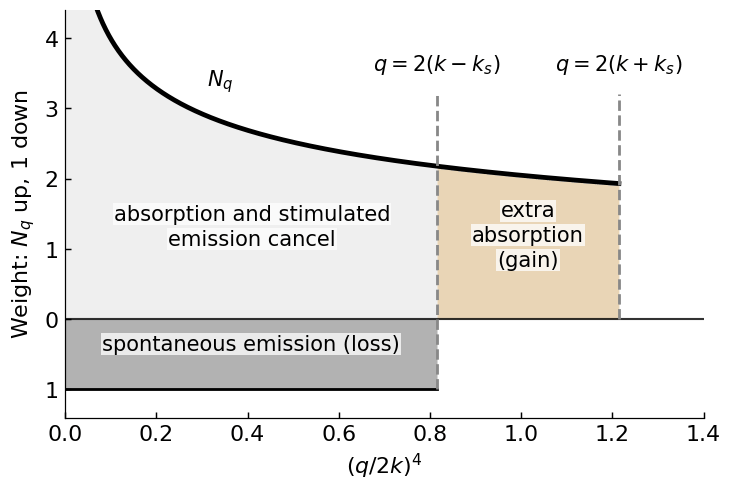

An electron of wavevector $k$ in a model semiconductor at 50 K absorbs and emits longitudinal acoustic phonons of wavevector $q$ and mean occupation $N_q$. An electron moving at the speed of sound would have wavevector $k_s$. The coupling is a deformation potential.

**1. Why plot against $q^4$?**

Events in a slice $dq$ occur at a rate proportional to $q^2$, times the weight drawn. Each moves an energy proportional to $q$. Since $q^3\,dq\propto d(q^4)$, equal areas mean equal power.

**2. Is this electron heating or cooling?**

Absorption has weight $N_q$ and emission $N_q+1$, so where both are allowed only the 1 survives: the dark strip, of area about 0.82. The orange strip is only about 0.40 wide. Multiply that by the curve's height at mid-strip: the areas match as closely as you can read them. On average, the electron does neither.

**3. What is its energy $E$?**

The orange width is close to $8k_s/k$, so $k_s/k\approx0.05$: the electron moves 20 times faster than sound. Now take $N_q$ at axis value 1, where $q=2k$. The Bose formula gives the phonon energy there, $k_BT\ln(1+1/N_q)\approx0.4\,k_BT$. This energy also equals $4E\,k_s/k$, hence $E\approx2k_BT$.

**4. The mean thermal energy is $\tfrac32k_BT$. What happens to an electron there, and why doesn't the whole gas warm up?**

Lowering $k$ widens the orange strip, as $1/k$. It also raises it, because the phonons at $q=2k$ become softer and more numerous. The dark strip shortens slightly. Gain wins, so an electron of mean energy heats up.

Above $2k_BT$ the balance reverses. Those electrons are fewer, but they collide more often, at a rate roughly proportional to their speed. In a gas at the lattice temperature, their losses exactly pay for the gains of the slower ones.